# Splits per lot and the precision of a resist comparison

## Question

The linewidths of 6 resists are compared on 60 wafers, 10 per resist. Each lot allows 3 splits, one wafer per split. At fixed wafer count, how does the variance of a resist difference respond when the number of splits becomes 2, 4, 5 or 6?

## Premises

There are $v$ treatments (resists) in $b$ blocks (lots), each holding $k$ distinct resists, $2\le k\le v$. The design is balanced: each resist occurs in $r$ lots, each pair in $\lambda$ lots. Counting wafers, and the partners of one resist, gives

$$bk=vr,\qquad \lambda(v-1)=r(k-1).$$

Resist $i$ in lot $j$ yields

$$y_{ij}=\tau_i+\beta_j+\varepsilon_{ij}.$$

Resist effects $\tau_i$ and lot effects $\beta_j$ are fixed unknowns (intrablock analysis). Errors are uncorrelated, with zero mean and a variance $\sigma^2$ independent of $k$.

## Efficiency factor

Let $X$ be the wafer-by-resist indicator matrix and $P$ the orthogonal projector that subtracts lot means. Eliminating the $\beta_j$ from the least-squares equations leaves

$$C\hat\tau=Q,\qquad C=X^{T}PX,\qquad Q=X^{T}Py.$$

Since $P^2=P$, $\operatorname{Cov}Q=\sigma^2C$. The diagonal entries of $C$ are $r(1-1/k)$, the others $-\lambda/k$. With the counting relations, the identity $I$ and the all-ones matrix $J$,

$$C=\frac{\lambda v}{k}\left(I-\frac{J}{v}\right).$$

Hence $\hat\tau_1-\hat\tau_2=k(Q_1-Q_2)/(\lambda v)$, with $\operatorname{Var}(Q_1-Q_2)=2\sigma^2\lambda v/k$. The difference, for this or any other pair, has variance

$$V_k=\frac{2k\sigma^2}{\lambda v}.$$

In complete blocks, lot effects cancel from a difference of resist means, whose variance is $2\sigma^2/r$. At equal $r$ and $\sigma^2$ the efficiency factor is

$$E_k=\frac{2\sigma^2/r}{V_k}=\frac{\lambda v}{rk}=\frac{v(k-1)}{k(v-1)}.$$

## Prediction by reasoning

Each lot spends one of its $k$ degrees of freedom on its own mean. The fraction $1-1/k$ remains, and balance shares the resulting information equally among $v-1$ orthonormal contrasts. Thus $V_k\propto k/(k-1)$ at fixed wafer count.

- **Sign:** more splits mean fewer lot effects to estimate, so the variance falls.
- **Two splits:** the retained fraction drops from $2/3$ to $1/2$, multiplying the variance by $4/3$.
- **Four, five, six splits:** the fraction rises to $3/4$, $4/5$, $5/6$, multiplying the variance by $8/9$, $5/6$, $4/5$.

## Calculation

Balanced designs with the required replication follow by taking every $k$-subset of the resists: twice for $k=2$ and $5$, once for $k=3$ and $4$, ten times for $k=6$. The model's standard errors $\sqrt{V_k}$ use an assumed $\sigma$ of 1.5 nm.

| $k$ | $b$ | $\lambda$ | $E_k$ | $\sqrt{V_k}$ (nm) | $V_k/V_3-1$ (%) |
|---|---|---|---|---|---|
| 2 | 30 | 2 | 0.600 | 0.866 | 33.3 |
| 3 | 20 | 4 | 0.800 | 0.750 | 0 |
| 4 | 15 | 6 | 0.900 | 0.707 | -11.1 |
| 5 | 12 | 8 | 0.960 | 0.685 | -16.7 |
| 6 | 10 | 10 | 1 | 0.671 | -20.0 |

The changes match the predicted factors.

## Consequences

Each added split gains less than the previous one:

$$E_{k+1}-E_k=\frac{v}{(v-1)\,k(k+1)}.$$

Starting from three splits, losing one adds more variance than going to complete blocks removes. The fourth split supplies $5/9$ of that removable variance.

The shrinking gain per split shows when the variance change $V_k/V_3-1$ is plotted against $k$ for 6 resists on 60 wafers at fixed $\sigma$. The balanced designs, at whole values of $k$, lie on the curve $V_k\propto k/(k-1)$. It is steep between two and three splits, where one lost split adds 33.3 %, and flattens toward complete blocks, where three added splits remove only 20.0 %.

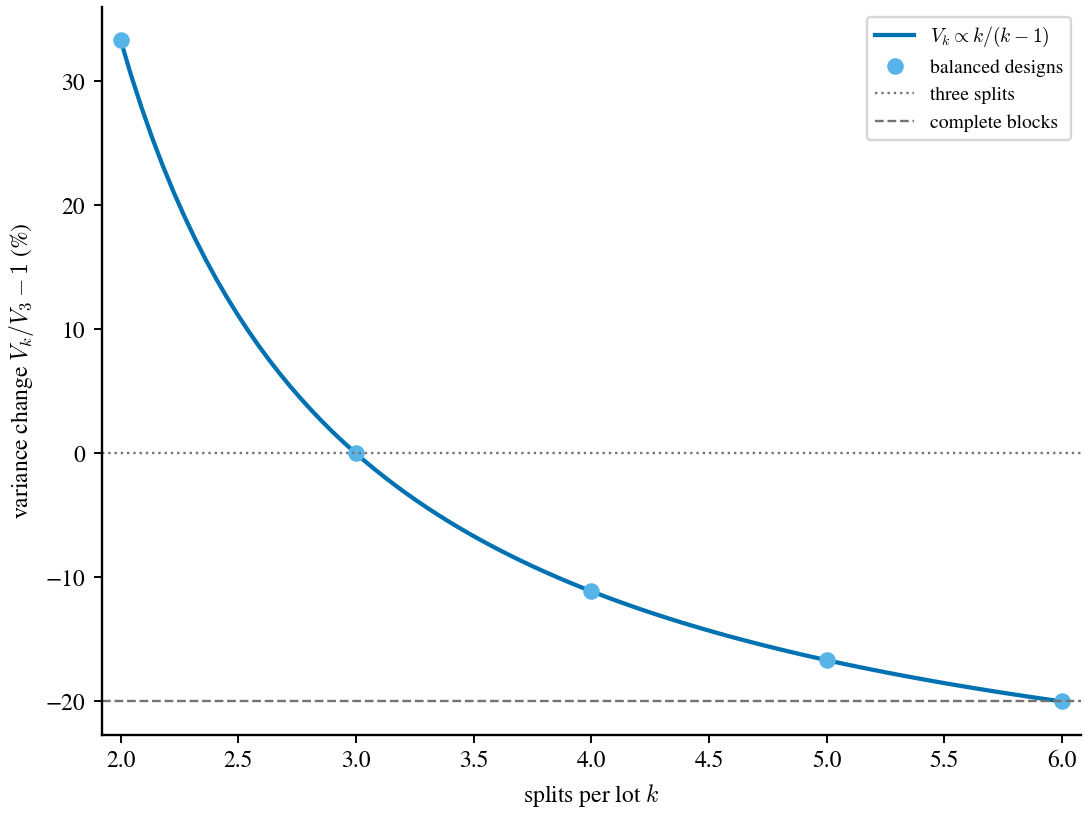

If the error variance is instead allowed a value $\sigma_k^2$ for each block size, then $V_k=2\sigma_k^2/(rE_k)$. Six splits beat three when $\sigma_6/\sigma_3<\sqrt{E_6/E_3}$, that is, when the error standard deviation grows by less than 11.8 %.